# Inferring a sticking probability from the deep tail of a deposit in a cylindrical via

## Premises and data

A parasitic deposit forms on the wall of a model through-silicon via, a cylindrical hole of diameter $d$ = 1 µm. The task is to infer the sticking probability $s$ from the amount of deposit far below the mouth.

The model rests on these premises:

- The hole is semi-infinite, and the deposit leaves its diameter unchanged.
- Particles fly from wall to wall without gas collisions.
- They enter through the mouth with the cosine distribution of an isotropic gas.
- At each wall hit a particle sticks with constant probability $s$, where $0<s\le1$. Otherwise it leaves at once, again with a cosine distribution.
- On the flat top surface the incident flux is $J_0$. A particle sticks there with the same probability $s$, and particles that leave this surface do not return.

Here $J(z)$ is the incident flux on the wall at depth $z$, in particles per area and time. It counts all hits, not just those that stick. The wall therefore takes up $sJ(z)$ and the top surface $sJ_0$. The factor $s$ cancels from the ratio of the deposits. A uniform background $b$ in the readings is admitted as well, so the areal density of deposited metal atoms is modelled as

$$N(z)=N_0\,\frac{J(z)}{J_0}+b .$$

The deposit on the top surface, with background removed, is $N_0$ = 5.00 × 10¹⁶ cm⁻². The wall readings are listed below. All values were made for this exercise and rounded as data are.

| Depth $z$ (µm) | Reading $N$ (cm⁻²) |
|---:|---:|
| 10 | 6.46 × 10¹² |
| 14 | 2.36 × 10¹² |
| 20 | 9.53 × 10¹¹ |
| 28 | 4.28 × 10¹¹ |
| 40 | 2.50 × 10¹¹ |

Each wall reading has an independent relative standard error $\rho$ = 3 %. The relative standard errors of $N_0$ and $d$ are $\rho_0$ = 2 % and $\rho_d$ = 1 %. The depths are taken as free of error. The unknowns are $s$ and $b$.

## Step 1: the line-of-sight flux

Let $x=z/d$, and look from a wall point at depth $z$ toward the mouth. In the plane of the mouth, use polar coordinates $(\varrho,\varphi)$ centred on the point of the rim directly above the wall point, with $\varphi$ measured from the inward normal. The mouth covers $0<\varrho<d\cos\varphi$ and $-\pi/2<\varphi<\pi/2$.

The flight distance is $\ell=\sqrt{\varrho^2+z^2}$. The cosine at the wall is $\varrho\cos\varphi/\ell$, and the cosine at the mouth is $z/\ell$. The direct flux, in units of $J_0$, is thus

$$F=\frac{z}{\pi}\int_{-\pi/2}^{\pi/2}\!\cos\varphi\int_0^{d\cos\varphi}\frac{\varrho^2}{(\varrho^2+z^2)^2}\,d\varrho\,d\varphi .$$

The inner integral is elementary. One integration by parts over $\varphi$ then removes the arctangent and leaves

$$F(x)=\frac{x}{2\pi}\int_{-\pi/2}^{\pi/2}\frac{1-2\cos^2\varphi}{x^2+\cos^2\varphi}\,d\varphi .$$

Write $r=\sqrt{x^2+1}$. Since $\int_{-\pi/2}^{\pi/2}d\varphi/(x^2+\cos^2\varphi)=\pi/(xr)$,

$$F(x)=\frac{2x^2+1}{2r}-x=\frac{(r-x)^2}{2r}=\frac{1}{2r(r+x)^2}.$$

The last form uses $(r-x)(r+x)=1$. Because $r>x$, it gives the bound $F(x)<1/(8x^3)$ for $x>0$. Because $r/x\to1$, it also gives the limit $8x^3F(x)\to1$.

The cube has a direct origin. At large depth the inner integrand becomes $\varrho^2/z^4$, and the prefactor $z$ turns this into $z^{-3}$. The integral over the mouth supplies $d^3/8$.

## Step 2: wall hits after re-emission

A particle leaving the wall with a cosine distribution crosses a plane at axial distance $x$ on a chosen side with probability $F(x)$, because the same angular integral applies. The probability density of its axial step, in units of $d$, is therefore

$$K(u)=-F'(|u|)=\frac{2r_u+|u|}{2r_u^3\,(r_u+|u|)^2},\qquad r_u=\sqrt{u^2+1}.$$

It is symmetric, and its integral over all $u$ is $2F(0)=1$. It also obeys $K(u)\le3/(8u^4)$.

Rings of equal width exchange particles symmetrically. The flux $j=J/J_0$ therefore satisfies

$$j(x)=F(x)+(1-s)\int_0^\infty K(x-y)\,j(y)\,dy .$$

Repeated substitution gives a series over the number of re-emissions:

$$j(x)=\sum_{n=0}^{\infty}(1-s)^nP_n(x),\qquad P_0=F,\qquad P_n(x)=\int_0^\infty K(x-y)P_{n-1}(y)\,dy .$$

For bounded $j$ the remainder vanishes, because each substitution brings a factor $1-s<1$ and $K$ integrates to one.

## Step 3: the deep tail

$P_n(x)$ is the probability that a random walk with step density $K$, started at depth $x$, first leaves the hole at step $n+1$. This reading yields a bound that holds at every depth. To leave, the walk needs at least one step toward the mouth of length $x/(n+1)$ or more. Adding the probabilities for the $n+1$ steps gives

$$P_n(x)\le(n+1)\,F\!\left(\frac{x}{n+1}\right)\le\frac{(n+1)^4}{8x^3}.$$

Next, $8x^3P_n(x)\to1$ for every fixed $n$. Step 1 proves this for $n=0$. Suppose it holds for $n-1$, choose $0<\varepsilon<1$, and divide the integral for $P_n$ into three ranges of $y$:

1. **Near $x$**, with $|y-x|\le\varepsilon x$. The total weight of $K$ tends to one. The limiting contribution to $8x^3P_n$ lies between $(1+\varepsilon)^{-3}$ and $(1-\varepsilon)^{-3}$.
2. **Closer to the mouth**, with $y<(1-\varepsilon)x$. Here $K\le3/(8\varepsilon^4x^4)$. With $x=\sinh t$ one finds $\int_0^\infty F\,dx=\tfrac12\int_0^\infty e^{-2t}dt=\tfrac14$, and convolution with $K$ on the half-line cannot raise this integral. The contribution to $8x^3P_n$ is at most $3/(4\varepsilon^4x)$, which vanishes.
3. **Deeper**, with $y>(1+\varepsilon)x$. The weight $F(\varepsilon x)$ vanishes, while $8x^3P_{n-1}(y)$ stays below $n^4$.

Letting $\varepsilon\to0$ completes the induction.

The bound on $8x^3P_n$ is $(n+1)^4$, and $\sum_n(1-s)^n(n+1)^4$ converges. Dominated convergence therefore allows the limit to be taken term by term:

$$8x^3j(x)\to\sum_{n=0}^\infty(1-s)^n=\frac1s,\qquad\text{so}\qquad \boxed{\frac{J(z)}{J_0}\to\frac{d^3}{8\,s\,z^3}}$$

for $z/d\to\infty$ at fixed $s$. A long flight brings particles to the neighbourhood of depth $z$. Short flights there raise the mean number of hits per particle to $1/s$.

For $s=1$ every term with $n\ge1$ vanishes, and $J/J_0=F(z/d)$ at every depth.

## Step 4: a first look at the data

The fit uses $J/J_0\approx F(x)/s$. This form has the derived tail and becomes an identity at $s=1$. At the shallowest reading, $F$ lies 0.99 % below $1/(8x^3)$, so keeping $F$ removes that error from the line-of-sight part.

If $b$ were zero, each reading would give its own estimate $s_{\rm app}=N_0F/N$:

| $z$ (µm) | $F(z/d)$ | $s_{\rm app}$ |
|---:|---:|---:|
| 10 | 1.24 × 10⁻⁴ | 0.958 |
| 14 | 4.53 × 10⁻⁵ | 0.960 |
| 20 | 1.56 × 10⁻⁵ | 0.818 |
| 28 | 5.69 × 10⁻⁶ | 0.664 |
| 40 | 1.95 × 10⁻⁶ | 0.390 |

The deepest estimate is less than half the shallowest. In the fitted form $F/s$, a constant $s$ with $b=0$ would make the estimates agree within the reading errors, so the background has to be fitted too.

## Step 5: fit the two unknowns

Set $q=1/s$ and $a_i=N_0F(x_i)$. The model $N_i=qa_i+b$ is linear in $q$ and $b$. With $\sigma_i=\rho N_i$, minimise

$$\chi^2=\sum_i\left(\frac{N_i-qa_i-b}{\sigma_i}\right)^2 .$$

Define $u_i=a_i/\sigma_i$, $v_i=1/\sigma_i$ and $w_i=N_i/\sigma_i$. Write $S_{uv}=\sum_iu_iv_i$, and likewise for the other pairs. Setting both derivatives of $\chi^2$ to zero gives

$$qS_{uu}+bS_{uv}=S_{uw},\qquad qS_{uv}+bS_{vv}=S_{vw}.$$

With $\Delta=S_{uu}S_{vv}-S_{uv}^2$ the solution is

$$q=\frac{S_{vv}S_{uw}-S_{uv}S_{vw}}{\Delta},\qquad b=\frac{S_{uu}S_{vw}-S_{uv}S_{uw}}{\Delta}.$$

The data give $q$ = 1.002, hence

- $s$ = 0.998,
- $b$ = 1.51 × 10¹¹ cm⁻².

The minimum is $\chi^2$ = 2.02. Five readings and two fitted parameters leave three degrees of freedom. For a correct linear model with known standard errors the expected value is 3, and the result lies below it.

Depth $z$ is varied in the plot of the readings, the fitted curve and its two parts, with $d$ = 1 µm, $N_0$ = 5.00 × 10¹⁶ cm⁻² and the fitted $q$ and $b$ held fixed. The readings follow the sum, which bends away from the steep signal $qN_0F$ as it nears the constant background. At the deepest reading the background is larger than the signal.

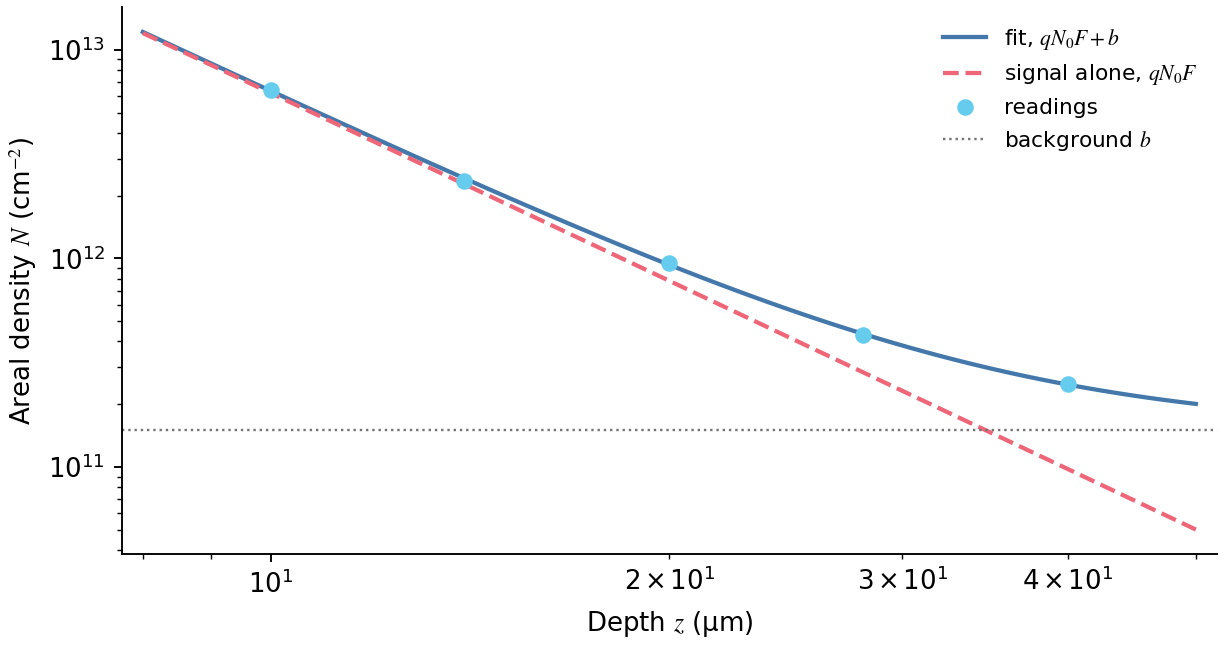

## Step 6: carry the errors through

**Wall readings.** At fixed $\sigma_i$, the estimates are linear in the readings. Independent errors give

$$\sigma_q^2=\frac{S_{vv}}{\Delta},\qquad \sigma_b^2=\frac{S_{uu}}{\Delta},\qquad \operatorname{cov}(q,b)=-\frac{S_{uv}}{\Delta}.$$

To first order $\sigma_s=\sigma_q/q^2$. The wall readings thus contribute 0.020 to the standard error of $s$, and 7.5 × 10⁹ cm⁻² to that of $b$. The covariance is negative for $q$ and $b$, hence positive for $s$ and $b$. A background set too high makes the inferred sticking probability too high.

**Top-surface deposit.** Multiplying $N_0$ by a factor multiplies every $a_i$ by it, and the fit divides $q$ by the same factor. Therefore $\delta s/s=\delta N_0/N_0$.

**Diameter.** From $F(z/d)$,

$$k_i=\frac{\partial\ln a_i}{\partial\ln d}=\frac{x_iK(x_i)}{F(x_i)}=\frac{x_i(2r_i+x_i)}{r_i^2},\qquad r_i=\sqrt{x_i^2+1}.$$

This tends to 3 at large depth. A small relative change $\eta_i$ of the modelled signal $qa_i$ enters the fitted $q$ with weight

$$\omega_i=\frac{S_{vv}u_i^2-S_{uv}u_iv_i}{\Delta},\qquad\sum_i\omega_i=1 .$$

Applied to the fitted curve, with its residuals set to zero, this gives $\delta s/s=\bar k\,\delta d/d$, where $\bar k=\sum_i\omega_ik_i$ = 2.99. The cube in the tail law thus multiplies a relative diameter error by nearly three.

For independent errors the combined relative standard error is

$$\frac{\delta s}{s}=\sqrt{\left(\frac{\sigma_q}{q}\right)^2+\rho_0^2+(\bar k\rho_d)^2}.$$

| Source | Contribution to $\delta s/s$ (%) |
|---|---:|
| Wall readings | 2.0 |
| Top-surface deposit | 2.0 |
| Diameter | 3.0 |
| Combined | 4.1 |

The result is **$s$ = 0.998 ± 0.041**, with one standard error stated. The diameter is the largest of the three sources.

Two kinds of shared error cancel. A common scale factor in $z$ and $d$ leaves $z/d$ unchanged. A common calibration factor in $N_0$ and all $N_i$ leaves $q$ unchanged and multiplies $b$.

## Step 7: check the fitted form below $s=1$

The inferred $s$ agrees with 1 within its standard error. Two standard errors below the estimate lies $s_{\rm low}$ = 0.916. At that value $F/s$ is no longer an identity, so the effect of finite depth must be examined.

To first order in $1-s$, the series of Step 2 gives $j=F+(1-s)P_1$, whereas the fitted form gives $F+(1-s)F$. The relative excess of the modelled signal is

$$\eta_i=(1-s)\left[\frac{P_1(x_i)}{F(x_i)}-1\right].$$

Its effect on $q$ is $\sum_i\omega_i\eta_i$. Evaluated at $s_{\rm low}$, this sum is 0.84 %. The excess raises the fitted $q$ and lowers the inferred $s$ by that relative amount. It is smaller than the combined standard error, so to this order the fitted form is adequate for the present data.

## Step 8: use the same data to find the diameter

Suppose that $s=1$ is prescribed and $d$ is to be found. The fitted amplitude then measures the diameter. To first order, the correction to the nominal $d$ is

$$\frac{\delta d}{d}=\frac{q-1}{\bar k},\qquad \sigma_{\delta d/d}=\frac{1}{\bar k}\sqrt{\left(\frac{\sigma_q}{q}\right)^2+\rho_0^2}.$$

This gives $d$ = 1000.8 ± 9.5 nm. The exponent that enlarges a diameter error in $s$ now reduces an amplitude error in $d$ by the same factor $\bar k$. The single amplitude $d^3/s$ of the tail cannot determine both quantities, so one of them has to come from elsewhere.